APPENDIX: RESPONSE OF THE QUADRATIC THERMAL CONDUCTIVITY OF A GLASS TO CHANGES IN ITS PARAMETERS

The question

A model layer of amorphous germanium dioxide is held at 0.5 K. Phonons carry its heat, and tunnelling two-level systems absorb them resonantly. One quantity is changed at a time: the temperature, the density of two-level systems, the transverse coupling, the mass density or stiffness, and finally the scattering, by adding a second mechanism. In which direction does the thermal conductivity k move, and by how much?

The model has an assumed mass density ρ = 3600 kg/m³, assumed sound velocities v_l = 3700 m/s (longitudinal) and v_t = 2300 m/s (transverse), an assumed density of two-level systems P = 10⁴⁵ J⁻¹ m⁻³, and assumed couplings g_l = 1 eV and g_t = 0.7 eV. All numerical results below belong to this model.

Premises and conventions

The glass is isotropic. It has one longitudinal and two equal transverse branches, labelled i, with linear dispersion ω = v_i q. A two-level system has the asymmetry Δ and the tunnelling energy Δ₀. In the basis of its two wells its Hamiltonian is

H = ½ (Δ σ_z − Δ₀ σ_x),

and its level splitting is E = √(Δ² + Δ₀²). The wells are labelled so that Δ ≥ 0. The number of systems per volume in dΔ dΔ₀ is (P/Δ₀) dΔ dΔ₀, with P constant.

A strain e of branch i adds g_i e σ_z to H, so that it shifts the asymmetry by 2 g_i e. The strain amplitude means q times the displacement amplitude in every branch, and g_i² is the average over orientations. The two-level systems keep Boltzmann populations at the local temperature T. Resonant absorption and emission are the scattering processes considered until the last change.

From one two-level system to the mean free path

In the eigenbasis of H, the operator σ_z has an off-diagonal element of squared magnitude (Δ₀/E)². A mode with n phonons in a volume V has the squared strain matrix element n ħq²/(2ρVω) for absorption of one phonon. Fermi's golden rule then gives the absorption rate of one system in its lower level:

(2π/ħ) g_i² (Δ₀/E)² [n ħq²/(2ρVω)] δ(E − ħω)
= n [π g_i² ω/(ρVv_i²)] (Δ₀/E)² δ(E − ħω).   (1)

Emission from the upper level has the same form with n + 1 in place of n. Let p₋ and p₊ be the populations of the lower and upper level, and let x = ħω/(k_B T). At resonance E = ħω, and

(n + 1) p₊ − n p₋ = −tanh(x/2) [n − 1/(eˣ − 1)].   (2)

The occupation therefore relaxes towards its Planck value, at a rate proportional to tanh(x/2).

The sum over two-level systems requires the integral of (P/Δ₀)(Δ₀/E)² δ(E − ħω) over Δ and Δ₀. At fixed Δ, dΔ₀ = (E/Δ₀) dE. The integrand becomes P/E per dΔ dE, and Δ runs from 0 to E. The integral is P. With the volume V cancelled, the relaxation rate divided by v_i is the inverse mean free path:

1/l_i = [π P g_i² ω/(ρ v_i³)] tanh(x/2).   (3)

It is convenient to write this as l_i = Λ_i/y, where

y = x tanh(x/2) and Λ_i = ħρv_i³/(π P g_i² k_B T).

From the mean free path to the conductivity

Each branch has ω²/(2π²v_i³) modes per volume and angular frequency. Each mode has the heat capacity k_B x²/[4 sinh²(x/2)]. In the relaxation-time description of an isotropic medium,

k = (1/3) Σ_i ∫₀^∞ dω [ω²/(2π²v_i³)] k_B {x²/[4 sinh²(x/2)]} v_i l_i.   (4)

Inserting l_i and changing the variable to x leaves the integral

J = ∫₀^∞ f(x) dx, with f(x) = x³ cosh(x/2)/[4 sinh³(x/2)].

Since d[1/sinh²(x/2)]/dx = −cosh(x/2)/sinh³(x/2), integration by parts gives

J = 3 ∫₀^∞ x²/[4 sinh²(x/2)] dx.

The boundary term vanishes at both ends. The expansion 1/[4 sinh²(x/2)] = Σ m e^(−mx), with m = 1, 2, 3, …, turns the remaining integral into Σ 2/m² = π²/3. Hence J = π², and

k = [ρ k_B³ T²/(6πħ²)] Σ_i v_i/(P g_i²).   (5)

The sum has three terms, two of which are equal. For the model at 0.5 K it gives k = 0.00576 W/(m K). The two transverse branches together carry the fraction s_t = 0.717 of this conductivity.

First change: a higher temperature

Reasoning. The heat capacity of the phonons grows as T³. At fixed x, the frequency grows as T, and equation (3) then makes the mean free path fall as 1/T. The product grows as T². The sign is positive: the additional heat carriers outweigh their shorter paths. For a small change, the relative increase of k is twice that of T.

Calculation. The temperature is raised from 0.5 K to 0.6 K. The small-change rule predicts an increase of 40.0 %. The full ratio (T2/T1)², with T1 the initial and T2 the final temperature, gives 44.0 %. The difference between the two values is the square of the relative temperature change. The new conductivity is 0.00830 W/(m K).

Second change: more two-level systems

Reasoning. Each phonon meets more absorbers in proportion to P. All mean free paths shrink by the same factor, whatever the frequency or branch. The velocities and the phonon heat capacity are unchanged. The sign is negative, and k varies as 1/P.

Calculation. P is multiplied by 1.25. The conductivity is multiplied by 1/1.25 and falls by 20.0 %, to 0.00461 W/(m K).

The first two changes can be set against each other. Equation (5) depends on T and P through T²/P, so the original conductivity returns when the temperature is multiplied by the square root of the factor applied to P. For the present case this temperature is 0.559 K.

Third change: a stronger transverse coupling

Reasoning. The absorption rate contains the square of the coupling. A larger g_t therefore shortens the transverse mean free path as 1/g_t². The longitudinal branch keeps its contribution, because its absorption contains g_l. The sign is negative, but the effect on the total is diluted by the transverse fraction s_t. If g_t is multiplied by a factor a, the ratio of new to old conductivity is

k′/k = 1 − s_t (1 − 1/a²).   (6)

For small changes, the relative decrease of k is 2s_t times the relative increase of g_t.

Calculation. With a = 1.2, the transverse contribution falls by 30.6 %. Equation (6) gives a fall of 21.9 % for the total. If both couplings were multiplied by a, the total would fall by the full 30.6 %.

The change also shifts the division of the heat flow. The transverse fraction drops from 0.717 to 0.638, since the branch with the increased coupling loses conductivity while the other keeps it.

Fourth change: a higher mass density or a higher stiffness

Reasoning. The phrase "higher density" becomes a definite question when the quantities held fixed are named. Two cases follow from equation (5).

If the sound velocities are held fixed, a heavier medium has a smaller strain per phonon. The squared strain matrix element varies as 1/ρ, so the mean free path grows as ρ. The sign is positive and k varies as ρ.

If the elastic moduli C_i = ρv_i² are held fixed, a heavier medium also has slower sound. The factor that enters each branch is then

ρv_i = √(ρC_i).   (7)

The sign remains positive, but k varies as √ρ. The lower velocity removes part of the gain.

Equation (7) also answers the question about stiffness. If all moduli rise by a common factor at fixed density, k rises by the square root of that factor. The velocity enters in three places: the density of modes falls as 1/v_i³, the mean free path at fixed frequency grows as v_i³, and the transport formula contains one more factor v_i. The first two cancel, and the third remains.

Calculation. The density is multiplied by 1.1, with P and the couplings fixed. At fixed velocities, k rises by 10.0 %. At fixed moduli, it rises by 4.9 %. Multiplying all moduli by the same factor at fixed density gives this second value again.

Fifth change: a second scattering mechanism

An independent mechanism is now added. It has an assumed mean free path L = 0.1 mm, the same for all frequencies and branches. The inverse mean free paths add, so l_i in equation (4) is replaced by 1/(1/l_i + 1/L).

Reasoning. Additional scattering shortens every path, so the sign is negative. Its size depends on the long paths. As x tends to zero, y tends to x²/2, and resonant absorption leaves a mean free path that diverges as 1/x². These low-frequency phonons are the first to be limited by L.

With b_i = Λ_i/L, the contribution of branch i is multiplied by

Φ(b_i) = (1/π²) ∫₀^∞ f(x) y/(y + b_i) dx.   (8)

The lost fraction is

1 − Φ(b) = (1/π²) ∫₀^∞ f(x) b/(y + b) dx.

For b tending to zero, the loss comes from x of order √(2b). There f tends to 2 and y to x²/2, which gives

1 − Φ(b) → (1/π²) ∫₀^∞ 2b/(x²/2 + b) dx = √(2b)/π.   (9)

The loss thus starts as the square root of the added scattering rate 1/L. In this limit, making the added rate four times larger doubles the loss.

The response to temperature changes as well. Since Λ_i varies as 1/T, so does b_i. The logarithmic derivative of the contribution of one branch with respect to T is

2 + [∫₀^∞ f y b_i/(y + b_i)² dx]/[∫₀^∞ f y/(y + b_i) dx].   (10)

The second integrand equals the first divided by b_i/(y + b_i), a factor between 0 and 1. The added term in (10) therefore lies between 0 and 1. The derivative for the total is an average over the branches, weighted by their conductivities, and lies between 2 and 3. The added mechanism lowers k but raises this logarithmic derivative, the local temperature exponent of k.

Calculation. At 0.5 K the lengths are Λ_l = 0.0345 mm and Λ_t = 0.0169 mm. Hence b_l = 0.345 and b_t = 0.169. The leading law (9), applied to each branch and weighted by its share of k, predicts a loss of 20.8 %. The integral (8) gives 20.7 %. The conductivity becomes 0.00457 W/(m K), and its local temperature exponent is 2.13.

How short may the added mean free path L become before the square-root law (9) fails? The figure shows the loss of total conductivity against L from the integral (8) and from the leading law, both weighted over the branches, at 0.5 K and with the original model parameters. The two curves nearly coincide at L = 0.1 mm, but at much shorter L the leading law climbs past a complete loss, while the full result bends over and stays below it.

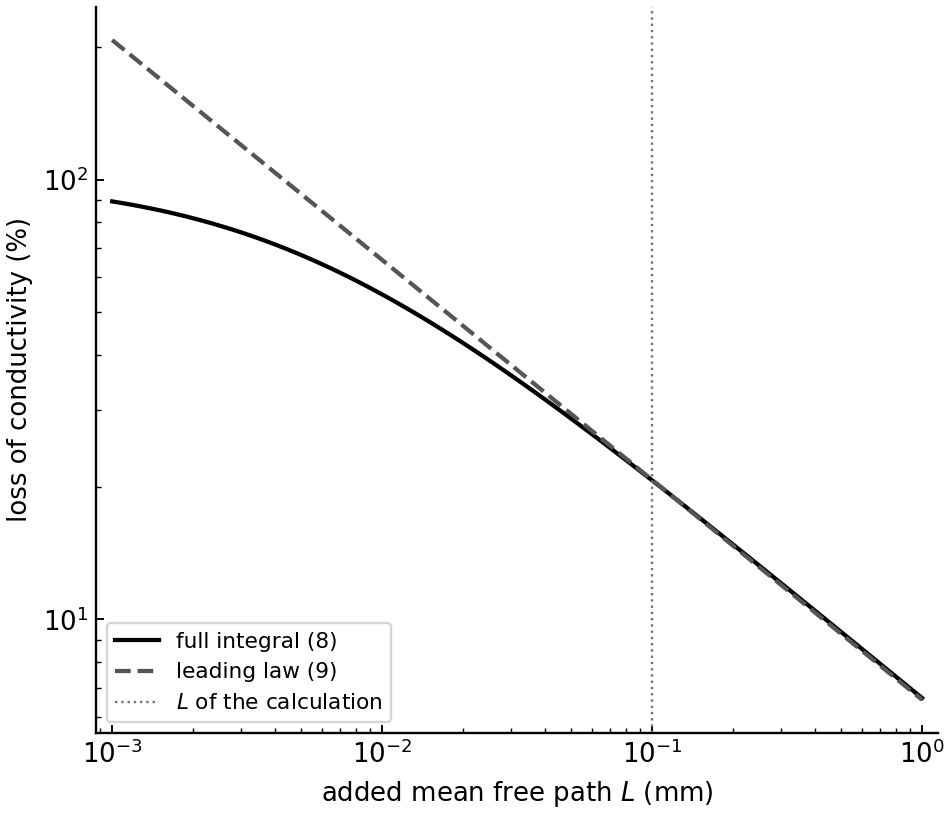

Collected answers

Temperature from 0.5 K to 0.6 K: k rises by 44.0 %.

Density of two-level systems multiplied by 1.25: k falls by 20.0 %.

Transverse coupling multiplied by 1.2: k falls by 21.9 %.

Mass density multiplied by 1.1 at fixed velocities: k rises by 10.0 %.

Mass density multiplied by 1.1 at fixed moduli: k rises by 4.9 %.

Added mean free path of 0.1 mm: k falls by 20.7 %, and its temperature exponent rises from 2 to 2.13.